\section{The flatness assumption in the Madelung constant of a checkerboard layer}

\subsection{The flat layer}

Ions of charge $(-1)^{m+n}e$ sit at the points $(md,nd,0)$ of an infinite square grid, with $m,n$ integers and $d$ the distance between nearest neighbours. They are treated as point charges with unscreened Coulomb interaction. The electrostatic energy per ion pair is written
\begin{equation}
E=-\frac{e^2}{4\pi\varepsilon_0 d}\,M ,
\label{eq:energy}
\end{equation}
so that a positive Madelung constant $M$ means binding. The lattice sum converges conditionally, and its value is fixed by a Gaussian factor:
\begin{equation}
M_0=-\lim_{\epsilon\to0^+}\sum_{(m,n)\neq(0,0)}
\frac{(-1)^{m+n}e^{-\epsilon(m^2+n^2)}}{\sqrt{m^2+n^2}} .
\label{eq:defM}
\end{equation}

Let $\theta_3(q)=\sum_n q^{n^2}$ and $\theta_4(q)=\sum_n(-1)^nq^{n^2}$, summed over all integers, and set $q=e^{-t}$. The Mellin representation $r^{-1}=\pi^{-1/2}\int_0^\infty t^{-1/2}e^{-r^2t}\,dt$ turns Eq.~\eqref{eq:defM} into
\begin{equation}
M_0=\frac{1}{\sqrt\pi}\int_0^\infty t^{-1/2}\left[1-\theta_4(e^{-t})^2\right]dt .
\label{eq:flatint}
\end{equation}
The limit $\epsilon\to0^+$ may be taken under the integral. Poisson summation gives
\begin{equation}
\theta_4(e^{-t})=\sqrt{\frac{\pi}{t}}\sum_{k=-\infty}^{\infty}e^{-\pi^2(k+1/2)^2/t}>0 ,
\end{equation}
while the alternating series for $\theta_4$ gives $1-2e^{-t}<\theta_4<1$. The bracket in Eq.~\eqref{eq:flatint} therefore lies between 0 and the smaller of 1 and $4e^{-t}$, which supplies an integrable bound.

Jacobi's two-square theorem, valid for $|q|<1$, reads
\begin{equation}
\theta_3(q)^2=1+4\sum_{j=1}^{\infty}\sum_{k=0}^{\infty}(-1)^kq^{j(2k+1)} .
\label{eq:jacobi}
\end{equation}
Since $\theta_4(q)=\theta_3(-q)$, replacing $q$ by $-q$ multiplies each term by $(-1)^j$. With $t^{s-1}/\Gamma(s)$ in place of $t^{-1/2}/\sqrt\pi$, termwise integration is permitted for $\operatorname{Re}s>1$. It gives $4\eta(s)\beta(s)$, where
\begin{equation}
\eta(s)=\sum_{j=1}^\infty\frac{(-1)^{j+1}}{j^s},\qquad
\beta(s)=\sum_{k=0}^\infty\frac{(-1)^k}{(2k+1)^s} .
\end{equation}
The integral and the product are both analytic for $\operatorname{Re}s>0$, so they agree at $s=1/2$:
\begin{equation}
M_0=4\,\eta(1/2)\,\beta(1/2)=1.6155 .
\label{eq:closed}
\end{equation}

\subsection{Where flatness enters}

Split the grid into sites with $m+n$ even, which carry the charge of the ion at the origin, and sites with $m+n$ odd, which carry the opposite charge. Their Gaussian sums are
\begin{equation}
G_{\rm even}=\frac{\theta_3^2+\theta_4^2}{2},\qquad
G_{\rm odd}=\frac{\theta_3^2-\theta_4^2}{2} .
\end{equation}
The bracket in Eq.~\eqref{eq:flatint} is $G_{\rm odd}-(G_{\rm even}-1)$. The function $\theta_3^2$ cancels from it because both sublattices lie in one plane.

Now shift one sublattice rigidly by a height $h$ along the normal, keep $d$ as the projected spacing, and put $u=h/d$. Distances within a sublattice are unchanged. Distances between the sublattices become $d\sqrt{m^2+n^2+u^2}$, whichever ion is taken as origin. Thus $G_{\rm odd}$ acquires a factor $e^{-u^2t}$, and
\begin{equation}
M(u)=M_0-\frac{1}{\sqrt\pi}\int_0^\infty t^{-1/2}
\left(1-e^{-u^2t}\right)\frac{\theta_3^2-\theta_4^2}{2}\,dt .
\label{eq:buckled}
\end{equation}
The cancellation of $\theta_3^2$ is lost. The added integral nevertheless converges, since it equals the lattice sum
\begin{equation}
M(u)-M_0=\sum_{m+n\ \rm odd}\left[\frac{1}{\sqrt{m^2+n^2+u^2}}-\frac{1}{\sqrt{m^2+n^2}}\right],
\label{eq:difference}
\end{equation}
whose terms are bounded in magnitude by $u^2/[2(m^2+n^2)^{3/2}]$. Every term is negative for $u\neq0$, so at fixed $d$ the flat layer has the largest Madelung constant.

\subsection{The first correction}

For $x>0$,
\begin{equation}
-\frac{x}{2}<\frac{1}{\sqrt{1+x}}-1<-\frac{x}{2}+\frac{3x^2}{8} .
\label{eq:bounds}
\end{equation}
With $x=u^2/(m^2+n^2)$, the leading term of Eq.~\eqref{eq:difference} requires the sum of $(m^2+n^2)^{-3/2}$ over odd sites. Equation~\eqref{eq:jacobi} and its counterpart for $-q$ give
\begin{equation}
\frac{\theta_3^2-\theta_4^2}{2}=4\sum_{j\ \rm odd}\sum_{k=0}^\infty(-1)^kq^{j(2k+1)} ,
\end{equation}
with $j>0$. A Mellin transform then yields, for $s>1$,
\begin{equation}
\sum_{m+n\ \rm odd}\frac{1}{(m^2+n^2)^s}=4\lambda(s)\beta(s),\qquad
\lambda(s)=\sum_{j\ \rm odd}\frac{1}{j^s}=(1-2^{-s})\zeta(s) .
\label{eq:oddsum}
\end{equation}
Hence
\begin{equation}
M(u)=M_0-C\,u^2+\rho,\qquad
C=2\lambda(3/2)\beta(3/2)=2.9199 ,
\label{eq:result}
\end{equation}
and the inequalities \eqref{eq:bounds} confine the remainder to
\begin{equation}
0<\rho<\frac32\,\lambda(5/2)\beta(5/2)\,u^4 .
\label{eq:remainder}
\end{equation}
The numerical values follow from $\eta(s)=(1-2^{1-s})\zeta(s)$ and
\begin{equation}
\beta(s)=\frac{1}{\Gamma(s)}\int_0^\infty\frac{t^{s-1}}{2\cosh t}\,dt ,\qquad s>0 .
\end{equation}

By Eq.~\eqref{eq:energy}, buckling at fixed $d$ raises the electrostatic energy per ion pair to leading order by
\begin{equation}
\Delta E=\frac{e^2}{4\pi\varepsilon_0}\,\frac{C\,h^2}{d^3} .
\label{eq:cost}
\end{equation}

\subsection{Size for a single layer of LiF}

The model layer consists of Li$^+$ and F$^-$ ions with assumed charges $\pm e$. Its projected spacing is assumed equal to the nearest-neighbour distance of the bulk rock salt crystal, $d=a/2$, with $a=4.028$~\AA{} at room temperature (compiled value, \emph{Compression behavior of lithium fluoride}, NSF PAR). This gives $d=2.014$~\AA. The height difference between the sublattices is an assumed $h=0.2$~\AA, so $u=0.0993$.

The leading correction lowers $M$ by $Cu^2=0.0288$, which is 1.78\% of $M_0$. The full integral in Eq.~\eqref{eq:buckled} gives a lowering of 0.0286. The bound \eqref{eq:remainder} limits the remainder to 0.53\% of the leading correction. In energy, the flat layer has $E=-11.6$~eV per ion pair, and Eq.~\eqref{eq:cost} gives $\Delta E=206$~meV. To leading order, the correction reaches 1\% of $M_0$ at $h=d\sqrt{M_0/(100\,C)}=0.150$~\AA.

The full Madelung constant lies above the leading-order parabola, and the gap between them widens as $h$ grows. The figure shows both against the height difference at fixed projected spacing $d=2.014$~\AA, together with the upper bound obtained by adding the limit \eqref{eq:remainder} to the parabola.

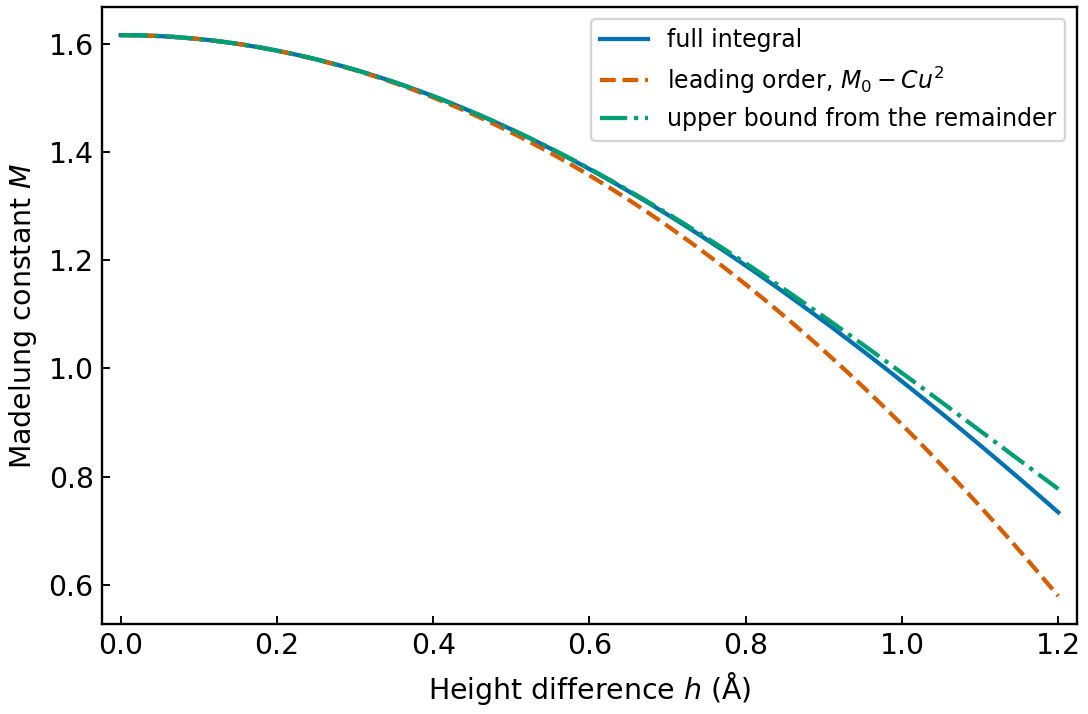

These values hold at fixed projected spacing. If the nearest-neighbour distance $b=\sqrt{d^2+h^2}$ is held fixed instead, the grid contracts as the layer buckles. With $v=h/b$ one has $d=b\sqrt{1-v^2}$ and $u^2=v^2/(1-v^2)$, so
\begin{equation}
E=-\frac{e^2}{4\pi\varepsilon_0b}\left[M_0-\left(C-\frac{M_0}{2}\right)v^2+O(v^4)\right] .
\label{eq:fixedbond}
\end{equation}
The contraction recovers part of the lost binding, but the coefficient $C-M_0/2=2.11$ remains positive. For $b=a/2$ and the same $h$, the leading loss is 1.29\% of the flat-layer electrostatic energy. Under either constraint, the electrostatic energy of the model therefore opposes small buckling.